When a self-consistent-field run slows down, two log-log slopes show whether the minimum is merely soft or has lost its quadratic term. The example is the half-filled Hubbard dimer (hopping $t$, on-site repulsion $U$) in unrestricted Hartree–Fock. The density matrices $D$ of the two spins are rotated by opposite angles $\pm\varphi$ away from the symmetric solution $D^*$. $F$ is the Fock matrix, and the level shift $b$ damps each update.

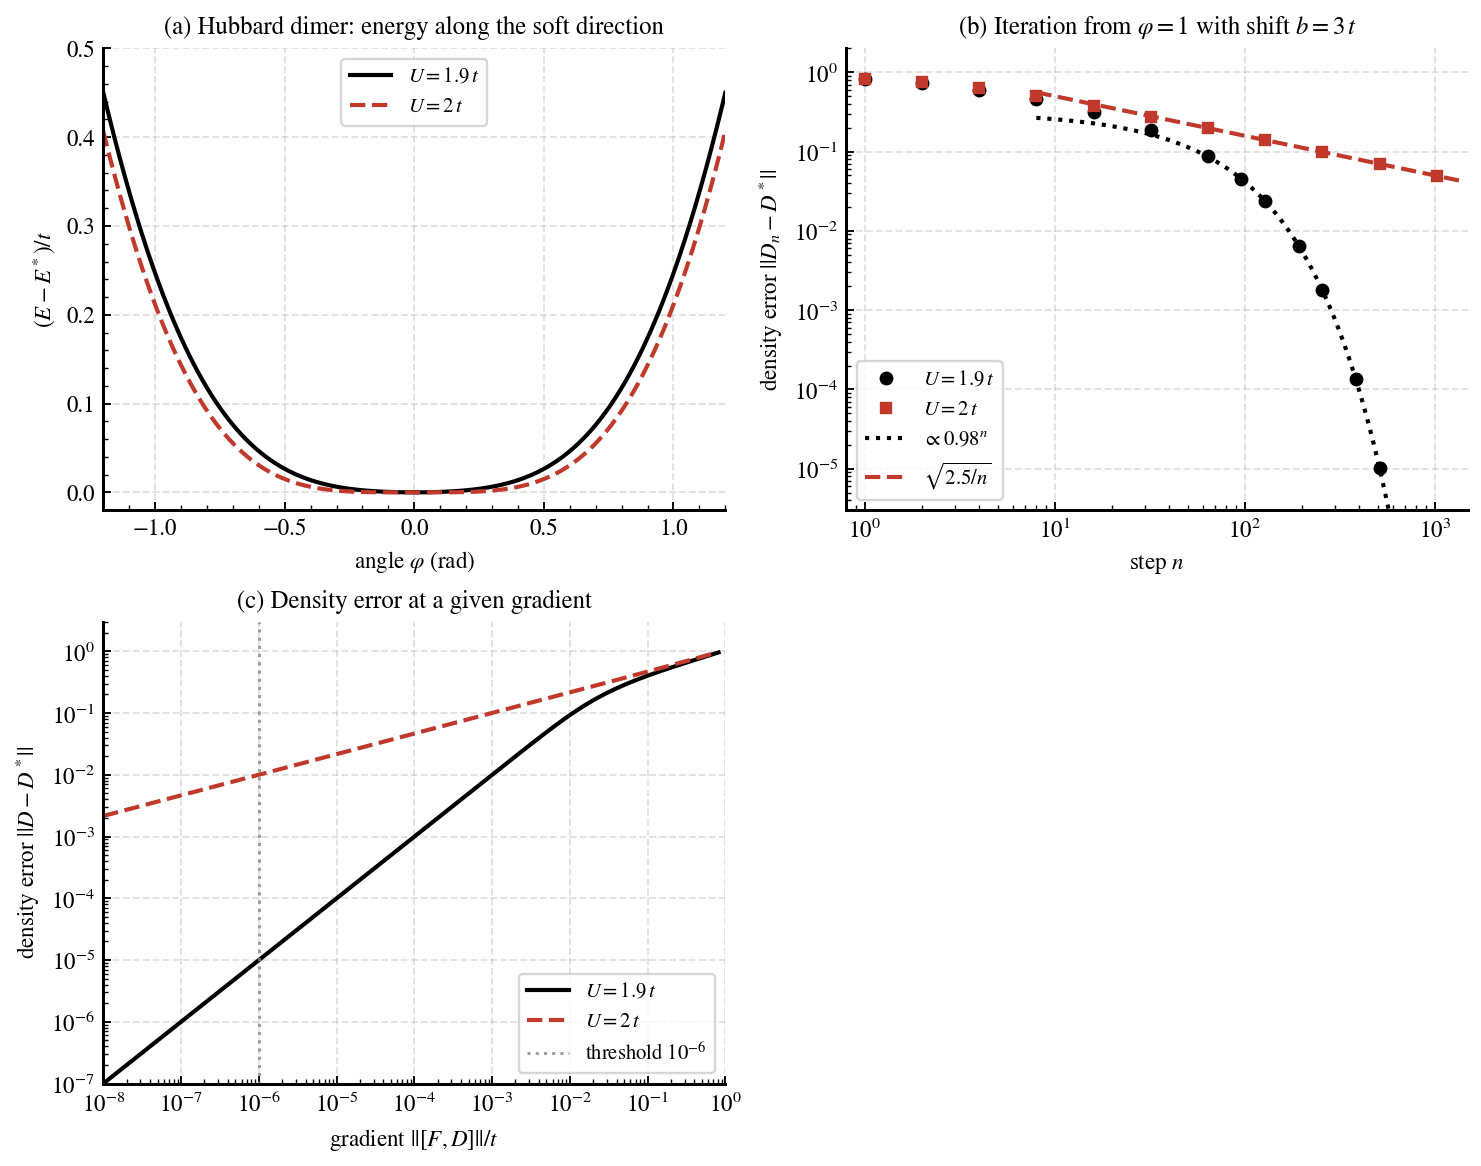

**1. Read the order of the minimum in (c).** At the lower left, count the decades of gradient each curve needs to lower the density error $s$ by one decade. Call this number $m$. The gradient then scales as $s^m$, and the energy as $s^{m+1}$.

**2. Predict (b).** Near the solution, each step changes $s$ by minus the gradient divided by $2t+b=5t$. For $m=1$ the decay is geometric. For $m>1$, integrating $ds/dn\propto -s^m$ gives $s\propto n^{-1/(m-1)}$. Put in your $m$ for the red curve and compare the exponent with the slope of the red squares.

**3. Locate the crossover.** For small $s$ and $U$ near $2t$,

$$\|[F,D]\|/t\approx\epsilon s+s^3,\qquad \epsilon=2-U/t.$$

The two terms are equal at $s=\sqrt{\epsilon}$. On the red law $s=\sqrt{2.5/n}$, that error is reached at $n\approx2.5/\epsilon$. For $U=1.9\,t$ this gives $n\approx25$, the region in (b) where the black circles turn away from the red squares.

**4. Use it for $U=1.99\,t$.** Now $\epsilon=0.01$, a tenth of the black curve's value.

- In (b), the new points stay close to the red squares at first and turn away around $n\approx250$. The final factor per step is $1-0.01/5=0.998$, or about 1150 steps per decade.
- In (c), the linear branch has $s\approx(\text{gradient}/t)/\epsilon$, so it lies one decade above the black line. Its crossing with the grey threshold gives the density error you would accept by stopping there.